Constrained DFPT and the fully screened phonon: limits and scaling

1. The recovery theorem

Consider a nonmagnetic crystal in Kohn–Sham theory with a local external potential V_ext. Phonons are harmonic and adiabatic: their squared frequencies are the eigenvalues of the dynamical matrix D, the curvature of the free energy in mass-weighted displacements Q at a wave vector q ≠ 0. All responses are static and refer to one self-consistent state. The independent-particle response is

χ₀(r, r′) = 2 Σ_ij [(f_i − f_j)/(ε_i − ε_j)] ψ_i*(r) ψ_j(r) ψ_j*(r′) ψ_i(r′),

with orbitals ψ_i, energies ε_i and Fermi occupations f_i. The factor 2 counts spin, and the quotient means df/dε at equal energies.

Let K = v + f_xc be the sum of the Coulomb and exchange-correlation kernels, and let b = ∂V_ext/∂Q have one column per displacement. Density functional perturbation theory (DFPT) gives the screened potential d and the dynamical matrix through

d = b + Kχ₀d,   D = D₀ + b†χ₀d.   (1)

Here D₀ contains the ion–ion term and the second derivative of V_ext averaged over the unperturbed density.

Choose a set of target bands and write χ₀ = χ_t + χ_r. The part χ_t contains the terms with both i and j in the target. The rest χ_r contains all others, including transitions between target and non-target bands. Constrained DFPT solves (1) with χ_r in place of χ₀ and defines the partially screened quantities

d_p = (1 − Kχ_r)⁻¹b,   U_p = (1 − Kχ_r)⁻¹K,   D_p = D₀ + b†χ_r d_p.   (2)

Theorem. If 1 − Kχ_r and 1 − Kχ₀ are invertible, then for any choice of target

d = (1 − U_pχ_t)⁻¹d_p,   D = D_p + d_p†χ_t d.   (3)

Take an eigenmode of D_p with eigenvalue ω_p² > 0 that the last term of (3) does not mix with other modes. Define its vertices g_p = (ħ/2ω_p)^(1/2) d_p and g = (ħ/2ω_p)^(1/2) d, both normalised with ω_p. Then

g = (1 − U_pχ_t)⁻¹g_p,   Π_t = g_p†χ_t g,   (ħω)² = (ħω_p)² + 2ħω_p Π_t.   (4)

For modes that mix, the frequencies follow from diagonalising D in (3).

2. A three-band model and its limits

The target is a model of the kind of the t1u bands of K₃C₆₀, defined by the following assumptions. Each cell of volume Ω has three orbitals and three electrons. The orbitals form three identical bands without interorbital hopping. Each band has, per spin, the density of states

ρ(ε) = (2/πB)(1 − ε²/B²)^(1/2),   |ε| ≤ B.

By symmetry the chemical potential is zero at every temperature T. Temperature acts through the occupations, with all other parameters fixed.

A mode acts on the orbitals through an on-site matrix τ with Tr τ² = 1, called its channel. A breathing mode A has τ = diag(1, 1, 1)/√3, and a Jahn–Teller mode H has τ = diag(1, 1, −2)/√6. Each channel carries one mode, and U_p is diagonal in the channels. In channel H it is a constant. In channel A it is the Coulomb interaction screened by a relative permittivity ε_r. The response χ_t is assigned its q → 0 value, and ω_p and the real vertex g_p are independent of q.

In each channel χ_t = −N, where

N = (4/πB) F(θ),   θ = k_BT/B,

F(θ) = ∫ (1 − x²)^(1/2) / [4θ cosh²(x/2θ)] dx, from x = −1 to 1.   (5)

Define the band stiffness S = 1/N, the coupling energy E_c = 2g_p²/ħω_p, and the pure numbers u = U_pN and λ = E_cN. Assume 1 + u > 0, so that the electronic stiffness S + U_p at clamped ions is positive. The softening s = 1 − ω²/ω_p² and the vertex then obey

s = λ/(1 + u) = E_c/(S + U_p),   g = g_p/(1 + u).   (6)

The regimes are as follows.

(a) Interaction, with crossover at u = 1:
s = λ(1 − u + …) for |u| ≪ 1,
s = (E_c/U_p)(1 − 1/u + …) for u ≫ 1.

(b) Coupling, with the stability boundary at λ = 1 + u:
ω/ω_p = 1 − s/2 − s²/8 − … for s ≪ 1,
|ω|/ω_p = √s [1 − 1/(2s) − …], with ω imaginary, for s ≫ 1.

(c) Temperature and bandwidth, with crossover at θ = π/8:
F = 1 − π²θ²/6 − … for θ ≪ 1,
F = (π/8θ)[1 − 1/(16θ²) + …] for θ ≫ 1.

(d) Wave vector in channel A, where U_p = κ/q² and κ = 3e²/(ε₀ε_rΩ) in SI units, with crossover at q_s = (κN)^(1/2):
s = (E_c q²/κ)(1 − q²/q_s² + …) for q ≪ q_s,
s = λ(1 − q_s²/q² + …) for q ≫ q_s.

(e) Choice of target. Moving a fraction y of χ_t into the rest leaves ω unchanged. The new partially screened frequency contains the share

h = y(1 + u)/(1 + yu)   (7)

of the difference ω_p² − ω², with crossover h = 1/2 at y = 1/(2 + u).

3. Proof of the theorem

Put P = 1 − Kχ_r. Since PU_p = K,

1 − Kχ₀ = P − Kχ_t = P(1 − U_pχ_t).

The last factor is therefore invertible. Applying the inverse of the product to b gives the first equation of (3), which can be written d − d_p = U_pχ_t d. Subtracting D_p from D gives

D − D_p = b†[χ_t d + χ_r(d − d_p)] = b†(1 + χ_rU_p)χ_t d.

The operators K and χ_r are Hermitian. The identity K(1 − χ_rK) = (1 − Kχ_r)K shows that U_p = K(1 − χ_rK)⁻¹ = U_p†. Moreover P⁻¹ = 1 + U_pχ_r, so d_p† = b†(1 + χ_rU_p). This proves the second equation of (3). The factorisation requires the same kernel K, including f_xc, in (1) and in (2).

For an unmixed mode, d_p†χ_t d = (2ω_p/ħ)Π_t. Multiplying the corresponding diagonal element of (3) by ħ² gives (4).

4. Reduction and dimensional analysis

A static potential Vτ of long wavelength shifts band m by Vτ_m, where τ_m is a diagonal element of τ. The occupation of that band changes by δn_m = −NVτ_m, with N = 2∫ρ(ε)(−df/dε)dε. The substitution ε = Bx gives (5). The amplitude induced in a channel τ′ is Σ_m τ′_m δn_m = −NV Tr(τ′τ). It equals −NV in the driven channel and vanishes in an orthogonal one.

Equation (4) thus becomes scalar, with g = g_p/(1 + u) and Π_t = −Ng_p²/(1 + u). Since s = −2Π_t/ħω_p, equation (6) follows.

A channel has five energies: ħω_p, g_p, U_p, B and k_BT. They form four independent ratios. In the softening s, ħω_p and g_p occur in the single combination E_c = d_p²/ω_p². This leaves E_c/B, U_p/B and θ, which enter s through the two numbers λ and u.

If all ionic masses are multiplied by M, then d_p and ω_p scale as M^(−1/2) and g_p as M^(−1/4). Hence E_c and s are independent of M, and ω scales as M^(−1/2).

5. Proof of the limits

Interaction. The geometric series of λ/(1 + u) in u converges for |u| < 1. Writing s = (E_c/U_p)/(1 + 1/u) gives a series in 1/u that converges for u > 1. These are the two forms in (a). Their leading terms meet at u = 1, where each is twice the true value. At large u the leading term contains neither B nor T. For −1 < u < 0 the target enhances the vertex, g/g_p > 1.

The same parameter measures the effect of misplacing a vertex in Π_t. Two factors g_p would give a softening λ = s(1 + u). Two factors g would give λ/(1 + u)² = s/(1 + u). The correct softening is the geometric mean of these. At small u the two relative errors are +u and −u to first order, and at large u the results are wrong by factors u and 1/u.

The correct softening is compared in the figure with the results of two factors g_p and of two factors g, for u > 0 and in units of λ, so that no other parameter enters. On the logarithmic axes it lies midway between them at every u. Around the crossover at u = 1 it leaves the value 1, which all three share as u → 0, and approaches the leading large-u term 1/u, while the result of two factors g falls as 1/u².

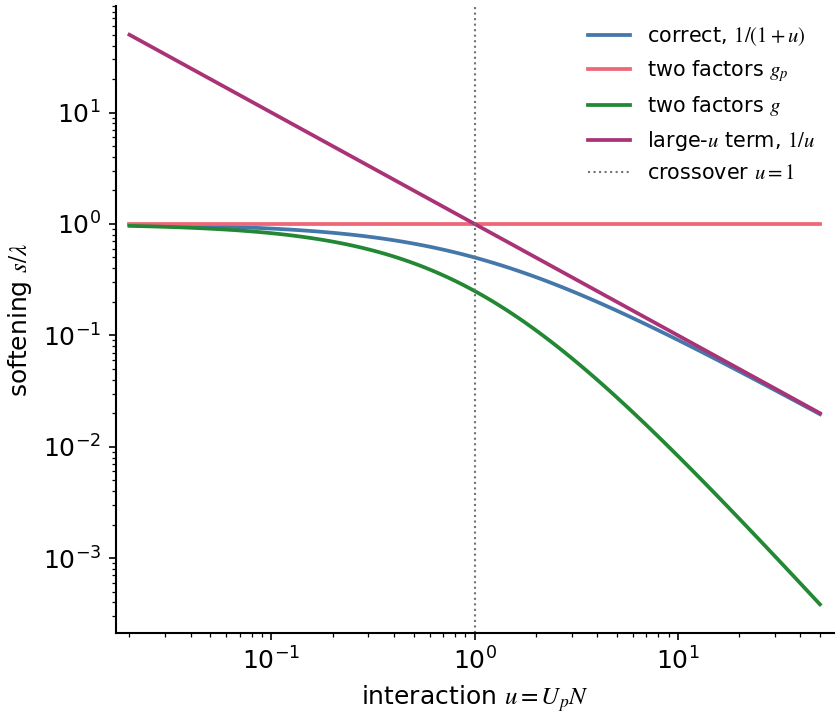

Coupling. The binomial series of ω/ω_p = (1 − s)^(1/2), in s and in 1/s, gives (b). With λ_c = 1 + u,

ω = ω_p(1 − λ/λ_c)^(1/2),

so the frequency vanishes with exponent 1/2. If u is lowered at fixed λ > 0, the mode becomes soft at u = λ − 1, before the electronic stiffness vanishes at u = −1. By (6), stability is equivalent to

S > Δ,   Δ = E_c − U_p.   (8)

Because S is positive, a channel with U_p ≥ E_c is stable at every bandwidth and temperature.

Temperature and bandwidth. With x = θz, the function F is the integral of (1 − θ²z²)^(1/2) over |z| < 1/θ with the weight 1/[4cosh²(z/2)]. It therefore decreases monotonically with θ. On the whole axis the weight has norm 1, second moment π²/3 and exponentially decaying tails. Expanding the root as 1 − θ²z²/2 gives the first form in (c).

For large θ, expand 1/cosh²(x/2θ) = 1 − x²/(4θ²) + … in (5). The semicircle has area π/2 and mean square x equal to 1/4, which gives the second form. The leading terms 1 and π/8θ meet at θ = π/8. The stiffness in the two regimes is

S = (πB/4)(1 + π²θ²/6 + …) for k_BT ≪ B,

S = 2k_BT + B²/(8k_BT) + … for k_BT ≫ B.   (9)

Inserting the first line into (6), with u₀ = 4U_p/πB > −1, gives

s(T)/s(0) = 1 − π²θ²/[6(1 + u₀)] + ….   (10)

A large u₀ thus suppresses the temperature dependence. When 2k_BT greatly exceeds both B and |U_p|, the second line gives the Curie law s ≈ E_c/(2k_BT).

For Δ > 0, conditions (8) and (9) define a critical half-width B_c = 4Δ/π. Since S rises monotonically and without bound from πB/4, a band with B > B_c is stable at every T. For B < B_c there is a single temperature T_c at which S = Δ, and the mode is stable above it. Solving with each line of (9) gives

k_BT_c ≈ (√6/π) B (B_c/B − 1)^(1/2) for B just below B_c,

k_BT_c = Δ/2 − B²/(8Δ) + … for B ≪ Δ.   (11)

Wave vector. An amplitude n in channel A changes the electron number per cell by √3 n. The Coulomb kernel for that number is e²/(ε₀ε_rΩq²), so the channel interaction is three times as large, U_p = κ/q². Then u = q_s²/q² and

s = λq²/(q² + q_s²).

Expansion gives (d). As q → 0, the fully screened frequency of mode A tends to ω_p, and g vanishes as q².

Choice of target. Apply (3) with yχ_t in place of χ_t. The new partially screened quantities are

d_p′ = d_p/(1 + yu),   U_p′ = U_p/(1 + yu),   ω_p′² = ω_p²[1 − yλ/(1 + yu)].

The remaining target response is −(1 − y)N, and its screening denominator is 1 + (1 − y)NU_p′ = (1 + u)/(1 + yu). A second application of (3) gives the total softening

yλ/(1 + yu) + (1 − y)λ/[(1 + yu)(1 + u)] = λ/(1 + u),

which is independent of y. The first term divided by the total is (7). Its limits are

h = y(1 + u)(1 − yu + …) for y → 0,

1 − h = [(1 − y)/(1 + u)][1 + u(1 − y)/(1 + u) + …] for y → 1.

Setting h = 1/2 gives y = 1/(2 + u). At large u, a fraction of about 1/u of the target response therefore produces half of the softening.

6. Numbers for the t1u model

The assumed parameters are B = 250 meV, Ω = 0.7 nm³ and ε_r = 4, with an assumed U_p = −20 meV in channel H. Both modes have the assumed values ħω_p = 100 meV and g_p = 40 meV, so they differ through U_p alone. The conditions are T = 200 K and q = 0.5 nm⁻¹. All results belong to the model.

The reduced temperature is θ = 0.0689, on the low side of the crossover at 1140 K. The integral (5) gives F = 0.9920, and the low-temperature form in (c) gives 0.9922. Hence N = 5.05 eV⁻¹, S = 198 meV, E_c = 32 meV and λ = 0.162.

Mode H lies in the small-|u| regime:
u = −0.101
g = 44.5 meV
s = 0.180, against 0.178 from the first form in (a)
ħω = 90.6 meV, a lowering by 9.44 meV

Mode A lies in the large-u regime:
U_p = 77.6 eV and u = 392
g = 0.102 meV
s = 4.116 × 10⁻⁴, against the leading term E_c/U_p = 4.126 × 10⁻⁴
ħω lies below ħω_p by 0.0206 meV

Two factors g_p in Π_t would lower both modes by the same 8.44 meV. Two factors g would lower H by 10.6 meV and A by 5.24 × 10⁻⁵ meV. The fraction y that transfers half of the softening into the partially screened frequency is 0.527 for H and 0.00254 for A.

The screening wave vector is q_s = 9.90 nm⁻¹. It exceeds the radius (6π²/Ω)^(1/3) = 4.39 nm⁻¹ of a sphere with the volume of the Brillouin zone. Mode A therefore has u ≥ 5.08 throughout that sphere and does not reach the crossover in (d).

Between zero temperature and 200 K the softening of H decreases by 0.885 %, against 0.870 % from (10). For this mode Δ = 52 meV and B_c = 66.2 meV. In the flat-band limit, (11) gives T_c = 302 K. The assumed half-width exceeds B_c by a factor of 3.78, so mode H of the model is stable at every temperature.